# How does the hopping conductivity of a monolayer MoSe₂ channel respond to temperature, density of states and localisation length?

**Question.** I am modelling a monolayer MoSe₂ channel near threshold, with the Fermi level among localised states. The starting temperature is 100 K. I assume a density of localised states $g_F$ of 0.4 per eV and nm², constant from the Fermi level up to an assumed 50 meV above it, and an assumed localisation length $\xi$ of 2 nm. Transport is by Mott variable-range hopping in two dimensions.

What happens to the sheet conductivity $\sigma$, in sign and in size, if I make one of these changes and leave everything else alone?

- (a) I cool the channel to 50 K.
- (b) I stay at 100 K, and a gate step doubles $g_F$.
- (c) I stay at 100 K, and $\xi$ grows to 2.5 nm.
- (d) I make the gate step of (b) on the channel already cooled to 50 K.

For (a) I was going to take the activation energy at 100 K and extrapolate with an Arrhenius law. Is that right? And can I predict the answers before putting numbers into the full formula?

---

**Answer.** Cooling lowers $\sigma$; the other three changes raise it. The gain is largest in (d), smaller in (b) and smallest in (c). The Arrhenius extrapolation gets the sign of (a) right but predicts too deep a drop, because the carriers choose a different hop after cooling.

## The law and its conventions

Let the amplitude of a localised state decay as $e^{-r/\xi}$. The tunnelling probability over a distance $r$ then carries the factor $e^{-2r/\xi}$. Let a hop start at the Fermi level and end at an energy $W$ above it, with the thermal factor $e^{-W/k_BT}$. The hop rate is proportional to $e^{-f}$, with the cost

$$f=\frac{2r}{\xi}+\frac{W}{k_BT}.$$

A hop needs a final state. The simple one-hop estimate asks for one state, on average, within the disc of radius $r$ and the energy window of width $W$:

$$\pi r^2 g_F W=1 .$$

Here $g_F$ counts available final states per area and energy. Eliminating $W$ gives

$$f(r)=\frac{2r}{\xi}+\frac{1}{\pi g_F k_BT\,r^2}.$$

A long hop costs tunnelling; a short hop costs energy. The derivative is

$$f'(r)=\frac{2}{\xi}-\frac{2}{\pi g_F k_BT\,r^3},$$

and it vanishes at

$$r_*=\left(\frac{\xi}{\pi g_F k_BT}\right)^{1/3}.$$

This is the minimum, since $f''(r)=6/(\pi g_Fk_BT\,r^4)>0$. At $r_*$ the energy term equals $r_*/\xi$, half of the distance term. The minimal cost, which I call $u$, is therefore

$$u=\frac{3r_*}{\xi}=\left(\frac{T_0}{T}\right)^{1/3},\qquad T_0=\frac{27}{\pi k_B g_F\xi^2}.$$

Taking the conductivity proportional to the rate of the optimal hop gives

$$\sigma=\sigma_0\exp\!\left[-\left(\frac{T_0}{T}\right)^{1/3}\right].$$

I keep $\sigma_0$ fixed in all four changes. The number 27 belongs to the conventions above. If $\xi$ were instead defined by a probability density decaying as $e^{-r/\xi}$, the distance term would be $r/\xi$ and the same minimisation would give $T_0=27/(4\pi k_Bg_F\xi^2)$.

Two relations help with the predictions:

$$r_*=\frac{u\,\xi}{3},\qquad W_*=\frac{u\,k_BT}{3}.$$

So two thirds of the cost is tunnelling and one third is energy. For your starting state:

- $T_0$ is 6.23 × 10⁴ K.
- $u$ is 8.54.
- The optimal hop covers 5.69 nm and climbs 24.5 meV.

## First by reasoning

**Signs.** Look at the cost curve $f(r)$ as a whole.

- **(a) Cooling** raises the energy term at every $r$. Every possible hop becomes more costly, so the minimum rises and $\sigma$ falls. The optimum moves to longer hops, where a state closer in energy can be found.
- **(b) More states** lower the energy term at every $r$. The minimum falls and $\sigma$ rises. The optimal hop becomes shorter.
- **(c) A longer $\xi$** lowers the distance term at every $r$. Again $\sigma$ rises, but now the optimal hop becomes longer.
- **(d)** has the sign of (b).

**Ranking.** The three parameters enter $u$ through the product $g_F\xi^2T$ alone. If a change multiplies this product by $\lambda$, then $u$ becomes $u\lambda^{-1/3}$ and

$$\ln\frac{\sigma'}{\sigma}=u\left(1-\lambda^{-1/3}\right).$$

In (b), $\lambda=2$. In (c), $\lambda$ is the square of the ratio of the lengths, 1.56. This is less than 2, so (c) gains less than (b). In (d), $\lambda=2$ again, but the starting $u$ is larger because the channel is colder. The same gate step therefore gains more.

**Size.** Two simple estimates enclose the answer.

*A lower bound: keep the old hop.* Suppose the carriers went on using the old distance $r_*$ after the change. The true new minimum cannot cost more than this hop, so the true $\sigma'/\sigma$ cannot be smaller than this estimate. With the split into two thirds and one third:

- In (a), the energy part $u/3$ doubles, so the ratio is at least $e^{-u/3}$.
- In (b), the energy part $u/3$ halves, so the ratio is at least $e^{u/6}$.
- In (c), the distance part $2u/3$ shrinks by the factor $\xi/\xi'$, so the ratio is at least $\exp[(2u/3)(1-\xi/\xi')]$.
- In (d), the bound is that of (b) with the colder channel's $u$.

*An upper bound: extend the initial slope.* For small changes, the law gives

$$d\ln\sigma=\frac{u}{3}\left(d\ln T+d\ln g_F+2\,d\ln\xi\right).$$

The same fractional change thus counts twice as much in $\xi$ as in $T$ or $g_F$. For a finite change, write $\lambda=e^s$. Since $e^{-s/3}\ge 1-s/3$,

$$\ln\frac{\sigma'}{\sigma}=u\left(1-e^{-s/3}\right)\le\frac{us}{3},
\qquad\text{so}\qquad \frac{\sigma'}{\sigma}\le\lambda^{u/3}.$$

With the starting $u$, which is 10.8 for (d), the predictions are:

| Change | $\sigma'/\sigma$ at least | $\sigma'/\sigma$ at most |
|---|---:|---:|
| (a) cool to 50 K | 0.0580 | 0.139 |
| (b) double $g_F$ at 100 K | 4.15 | 7.20 |
| (c) lengthen $\xi$ to 2.5 nm | 3.12 | 3.56 |
| (d) double $g_F$ at 50 K | 6.01 | 12.0 |

## Then by calculation

Now let the hop adjust. Insert the new parameters into $u=(T_0/T)^{1/3}$ and take $\sigma'/\sigma=e^{u-u'}$:

| Change | New $u'$ | $\sigma'/\sigma$ | New $r_*$ (nm) | New $W_*$ (meV) |
|---|---:|---:|---:|---:|
| (a) cool to 50 K | 10.8 | 0.109 | 7.18 | 15.5 |
| (b) double $g_F$ at 100 K | 6.78 | 5.83 | 4.52 | 19.5 |
| (c) lengthen $\xi$ to 2.5 nm | 7.36 | 3.26 | 6.13 | 21.1 |
| (d) double $g_F$ at 50 K | 8.54 | 9.21 | 5.69 | 12.3 |

Each ratio lies between its two bounds, and the signs and the ranking are as predicted. The hop distances also move as argued: longer in (a) and (c), shorter in (b). These numbers belong to the model with your assumed $g_F$ and $\xi$.

The states used stay within the model's premises. Every $W_*$ is below the 50 meV over which $g_F$ was taken as constant. The ratio $r_*/\xi=W_*/k_BT=u/3$ exceeds 2 in every state, so each optimal hop is longer than the localisation length and climbs by more than the thermal energy.

## Why the Arrhenius extrapolation drops too far

The local activation energy is the slope of $-\ln\sigma$ against $1/k_BT$. With $\beta=1/k_BT$, the cost $u$ is proportional to $\beta^{1/3}$, so

$$E_a=\frac{du}{d\beta}=\frac{u}{3\beta}=\frac{u\,k_BT}{3}=W_* .$$

The activation energy at a given temperature is therefore the energy of the optimal hop at that temperature. Extrapolating with a fixed $E_a$ means keeping the old hop, which is exactly the lower bound for (a). It predicts that $\sigma$ falls to 0.0580 of its starting value, whereas the hopping law gives 0.109.

The difference comes from the changed hop. At fixed $g_F$ and $\xi$, $W_*\propto T^{2/3}$, so $E_a$ falls from 24.5 meV to 15.5 meV on cooling. The carriers pay for this with a longer tunnelling distance, and the total cost is lower than if they had kept the old hop.

Inverse temperature $1/T$ is varied in the plot from the starting state at 100 K to the cooled one at 50 K, with $g_F$ fixed at 0.4 per eV and nm² and $\xi$ at 2 nm. On the logarithmic conductivity scale the Arrhenius extrapolation is a straight line. The hopping law starts with the same slope but flattens on cooling, so the gap between the two widens.

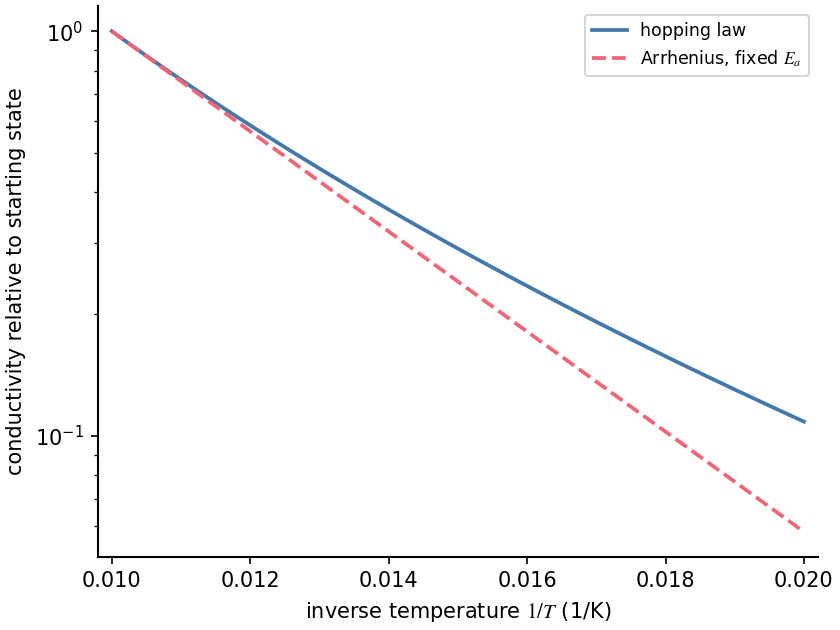

## A check, and what happens if two parameters move together

Changes (a) and (d) must cancel. Cooling halves $g_F\xi^2T$, and the gate step doubles it again. The final $\sigma$ equals the starting one, so the two ratios in the table are reciprocals. The final hop has its original length but half its original energy, because the temperature is halved while $u$ is restored.

The same product tells you when a gate step stops helping. Suppose that it doubles $g_F$ but also shortens $\xi$. At fixed temperature, $\sigma$ stays the same if $\xi$ falls by the factor $1/\sqrt2$, here to 1.41 nm. With a longer $\xi$ than this, the gate step raises $\sigma$; with a shorter one, it lowers $\sigma$ despite the additional states.

It also follows that a fit of $T_0$ determines $g_F\xi^2$, not $g_F$ and $\xi$ separately. To attribute a change of $T_0$ to one of them, you need independent information about the other.